# Parity theorem for the first-order overlay signal

I take two gratings of equal pitch $P$, one above the other, and let $e$ be the displacement of the upper one along $+x$ relative to the lower one. The signal is the difference between the first diffraction orders,

$$A(e)=I_{+1}(e)-I_{-1}(e).$$

I want to show that $I_{+1}(e)=I_{-1}(-e)$ with all multiple scattering included, and then read off the form of $A(e)$.

## Premises and conventions

Fields vary as $e^{-i\omega t}$, $z$ points down into the stack, the lines run along $y$, and $K=2\pi/P$. Order $m$ has the lateral wavevector $k_x+mK$ when the incident wave has $k_x$.

1. **Materials.** The response is linear, local and isotropic, with a scalar relative permittivity $\varepsilon$ and the permeability $\mu_0$. Absorption is allowed.
2. **Gratings.** They occupy separate height ranges. The lower profile is $\varepsilon_b(x,z)$ and the upper one is $\varepsilon_t(x-e,z)$. Both functions have period $P$ and are even in their first argument. All other layers are laterally uniform.
3. **Illumination.** It is an incoherent sum of plane waves $j$ with wavevector $\mathbf k_j$, polarization amplitude $\mathbf a_j$ and weight $w_j$. For each wave, the mirrored wave, with the $x$ components of $\mathbf k_j$ and $\mathbf a_j$ reversed, is present with the same weight.
4. **Detection.** The detector response $D(\mathbf k,\mathbf r)$ to an outgoing wave of wavevector $\mathbf k$ and amplitude $\mathbf r$ does not change when the $x$ components of both are reversed.
5. **Scattering problem.** Each incident wave determines its outgoing amplitudes uniquely. The amplitudes and $A$ are continuously differentiable in $e$.

## Step 1: the mirror turns $e$ into $-e$

Let $\sigma=\mathrm{diag}(-1,1,1)$. In the height range of the lower grating, evenness gives $\varepsilon_b(-x,z)=\varepsilon_b(x,z)$. In that of the upper grating,

$$\varepsilon_t(-x-e,z)=\varepsilon_t(x+e,z),$$

which is the upper profile displaced by $-e$. The whole stack therefore obeys

$$\varepsilon(\sigma\mathbf x;e)=\varepsilon(\mathbf x;-e).$$

## Step 2: the mirrored field solves the mirrored stack

Let $\mathbf E,\mathbf H$ solve Maxwell's equations for displacement $e$:

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\,\varepsilon(\mathbf x;e)\,\mathbf E .$$

I define

$$\mathbf E'(\mathbf x)=\sigma\mathbf E(\sigma\mathbf x),\qquad \mathbf H'(\mathbf x)=-\sigma\mathbf H(\sigma\mathbf x).$$

A reflection has determinant $-1$, so for any differentiable vector field $\mathbf F$

$$\nabla\times[\sigma\mathbf F(\sigma\mathbf x)]=-\sigma(\nabla\times\mathbf F)(\sigma\mathbf x).$$

The $z$ component shows the sign. On the left it is $\partial_x[F_y(-x,y,z)]+\partial_y[F_x(-x,y,z)]$. The chain rule turns this into $-(\partial_xF_y-\partial_yF_x)$ evaluated at $\sigma\mathbf x$. Applying the rule to both fields gives

$$\nabla\times\mathbf E'=-\sigma\, i\omega\mu_0\mathbf H(\sigma\mathbf x)=i\omega\mu_0\mathbf H',$$

$$\nabla\times\mathbf H'=\sigma(\nabla\times\mathbf H)(\sigma\mathbf x)=-i\omega\varepsilon_0\,\varepsilon(\sigma\mathbf x;e)\,\mathbf E'=-i\omega\varepsilon_0\,\varepsilon(\mathbf x;-e)\,\mathbf E'.$$

The primed fields thus solve the full equations for displacement $-e$. I have not expanded in the number of scattering events, so the statement covers all of them together.

## Step 3: order $m$ becomes order $-m$

Above the stack, the reflected field of displacement $e$ is

$$\sum_m \mathbf r_m\,e^{i(k_x+mK)x+ik_yy-ik_{z,m}z}.$$

The mirror replaces $x$ by $-x$ and $\mathbf r_m$ by $\sigma\mathbf r_m$. The lateral wavevector becomes $-k_x-mK$, which is order $-m$ of an incident wave with $-k_x$. The vertical wavevector is unchanged, so outgoing waves stay outgoing. By uniqueness,

$$\mathbf r_{-m}(\sigma\mathbf k,\sigma\mathbf a;-e)=\sigma\,\mathbf r_m(\mathbf k,\mathbf a;e).$$

The measured intensity is

$$I_m(e)=\sum_j w_j\,D\big(\mathbf k_{j,m},\mathbf r_m(\mathbf k_j,\mathbf a_j;e)\big).$$

By premise 4, each term equals the detector response to order $-m$ of the mirrored wave at displacement $-e$. By premise 3, that wave is in the sum with the same weight. Summing over $j$ gives $I_m(e)=I_{-m}(-e)$, and for $m=1$

$$\boxed{I_{+1}(e)=I_{-1}(-e)}$$

## Step 4: the sine series and its zeros

Using the theorem at $e$ and at $-e$,

$$A(-e)=I_{+1}(-e)-I_{-1}(-e)=I_{-1}(e)-I_{+1}(e)=-A(e).$$

Moving the upper grating by $P$ restores the stack, so $A(e+P)=A(e)$. A continuously differentiable periodic function equals its Fourier series. The constant and the cosine coefficients are integrals of an odd function over a symmetric period and vanish. What remains is

$$A(e)=\sum_{n\ge1}b_n\sin(nKe),\qquad b_n=\frac{4}{P}\int_0^{P/2}A(e)\sin(nKe)\,de .$$

Oddness gives $A(0)=0$. Oddness and periodicity together give $A(P/2)=-A(-P/2)=-A(P/2)$, so $A(P/2)=0$.

These two zeros are forced, but others can occur. With two harmonics,

$$b_1\sin Ke+b_2\sin2Ke=\sin Ke\,(b_1+2b_2\cos Ke),$$

and the bracket has further zeros, away from $0$ and $P/2$, when $|b_1|<2|b_2|$.

## Step 5: where the higher harmonics come from

I now specialize to one plane wave at normal incidence with $\mathbf E$ along $y$. The mirror maps this wave onto itself. The lines are invariant along $y$, so the scattered field also points along $y$, and scalar amplitudes $r_m$ suffice. Step 3 becomes $r_{-1}(e)=r_{+1}(-e)$. I expand

$$r_{+1}(e)=\sum_s\rho_s e^{-isKe},\qquad r_{-1}(e)=\sum_s\rho_s e^{isKe}.$$

The index $s$ is the net number of grating vectors supplied by the upper grating, because displacing that grating by $e$ multiplies each such transfer by $e^{-iKe}$. The lower grating supplies the remaining $1-s$.

The diffracted flux, as a fraction of the incident flux, is $\eta_{\pm1}=q_1|r_{\pm1}|^2$ with $q_1=\sqrt{1-(\lambda/P)^2}$ for incidence from air and $\lambda<P$. I use $I_{\pm1}=\eta_{\pm1}$ from here on. Subtracting the two double sums leaves

$$A=-2iq_1\sum_{s,s'}\rho_s\rho_{s'}^*\sin[(s-s')Ke].$$

Pairing $(s,s')$ with $(s',s)$ yields

$$b_n=4q_1\sum_s\mathrm{Im}(\rho_{s+n}\rho_s^*).$$

If $\rho_0$ and $\rho_1$ are the two nonzero amplitudes, the signal is a single sine. Adding $\rho_2$, for which the upper grating supplies two grating vectors and the lower one takes one back, permits a second harmonic. Multiple scattering thus changes the shape of the curve and leaves its parity intact.

A direct way to see even harmonics is to compare $e$ with $P/2-e$. Since $\sin[nK(P/2-e)]=(-1)^{n+1}\sin(nKe)$,

$$\tfrac12\left[A(e)-A(P/2-e)\right]=\sum_{n\ \mathrm{even}}b_n\sin(nKe).$$

## Numerical illustration: tungsten trenches under an oxide spacer

I use a model stack at a wavelength of 800 nm, with normal incidence from air, $\mathbf E$ along the lines and $P=$ 1000 nm. From top to bottom it has:

- resist lines 400 nm wide and 100 nm high in air, with assumed permittivity 2.6;
- an oxide spacer 200 nm thick, with assumed permittivity 2.1;
- tungsten-filled trenches 450 nm wide and 400 nm deep in the same oxide, with assumed metal permittivity 5 + 20$\,i$;
- an oxide half-space.

In the bulk of this model metal, intensity falls by a factor $1/\mathrm e$ (with $\mathrm e$ the base of natural logarithms) over $\lambda/(4\pi\,\mathrm{Im}\sqrt{\varepsilon_m})=$ 22.8 nm, where $\varepsilon_m$ is the metal permittivity. The trenches are more than ten such lengths deep.

**Equations.** With $k_0=2\pi/\lambda$, $\zeta=k_0z$ and $E_y=\sum_mE_m(\zeta)e^{imKx}$, the wave equation in each layer reads

$$\frac{d^2E_m}{d\zeta^2}=\sum_nG_{mn}E_n,\qquad G_{mn}=(m\lambda/P)^2\delta_{mn}-\varepsilon_{m-n}.$$

For centred lines of width $w$ and permittivity $\varepsilon_l$ in a host $\varepsilon_h$,

$$\varepsilon_m=\varepsilon_h\delta_{m0}+(\varepsilon_l-\varepsilon_h)\frac{\sin(\pi mw/P)}{\pi m},$$

with the fraction read as $w/P$ at $m=0$. I keep the orders $-3$ to $3$, and this truncation is part of the model.

The column $(E,dE/d\zeta)$ at the upper face of a layer of thickness $h$ is

$$X=\exp\left[-k_0h\begin{pmatrix}0&1\\G&0\end{pmatrix}\right]$$

times the column at its lower face. Displacing the resist lines replaces their $G$ by $\Phi G\Phi^\dagger$, with $\Phi=\mathrm{diag}(e^{-imKe})$.

In the half-space, with downward amplitudes $c$, the column is $(c,iQ_sc)$, where $Q_s$ is diagonal with entries $\sqrt{\varepsilon_{ox}-(m\lambda/P)^2}$, $\varepsilon_{ox}$ is the oxide permittivity and the root has non-negative imaginary part. Multiplying by the layer matrices gives $(Uc,Vc)$ at the top. In air the column is $(\delta+r,\,iQ_0(\delta-r))$, where $\delta$ has a single entry 1 at $m=0$ and $Q_0$ is $Q_s$ with $\varepsilon_{ox}$ replaced by 1. Eliminating $r$ yields

$$c=2i\,(V+iQ_0U)^{-1}Q_0\delta,\qquad r=Uc-\delta .$$

**Parity of the truncated model.** Let $J$ reverse the list of orders. The retained orders are symmetric about zero, so $JGJ=G$ for every undisplaced layer, while $J\Phi(e)J=\Phi(-e)$. Also $JQ_0J=Q_0$, $JQ_sJ=Q_s$ and $J\delta=\delta$. Hence $r(-e)=Jr(e)$, and the theorem survives the truncation.

**Flux check.** If I drop the imaginary part of the metal permittivity, the reflected and transmitted fluxes from these equations add up to the incident flux, as they must without absorption.

**Results.** Efficiencies are in percent of the incident flux.

| $e$ (nm) | $\eta_{+1}$ (%) | $\eta_{-1}$ (%) |
|---|---|---|
| 20 | 5.1852 | 5.4790 |
| −20 | 5.4790 | 5.1852 |
| 0 | 5.3399 | 5.3399 |
| 500 | 1.4385 | 1.4385 |
| 480 | 1.3220 | 1.5952 |

The first two rows exchange their entries, as the theorem requires. The orders balance at zero displacement and at half a pitch.

The diffraction efficiencies $\eta_{+1}$ and $\eta_{-1}$ are plotted against the displacement $e$ over one full pitch, with the wavelength held at 800 nm, the pitch at 1000 nm and the layers as listed above. Each curve is the mirror image of the other about $e=0$, and they meet at $e=0$ and $e=\pm P/2$. The signal $A$ is the vertical gap between them, counted positive where $\eta_{+1}$ is the larger.

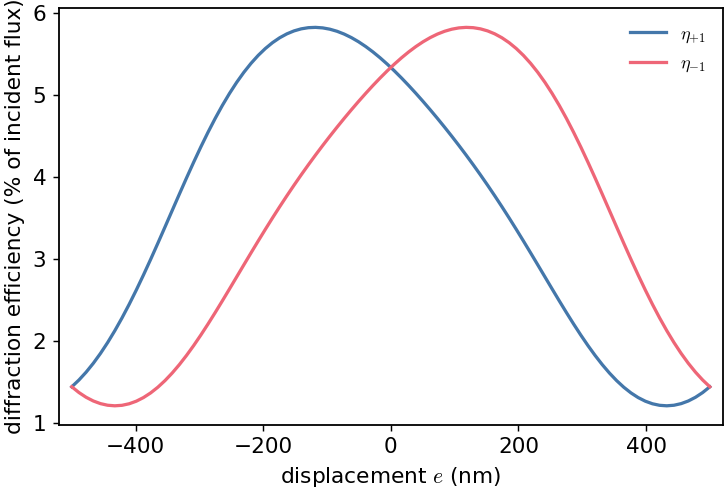

At $e=$ 20 nm the signal is $A=$ −0.294 % of the incident flux, and at $P/2-e$ it is −0.273 %. Half their difference, −0.0103 %, is the sum of the even harmonics at $e$. It is nonzero, so this model's signal is not a single sine, yet it keeps both zeros that the mirror symmetry imposes.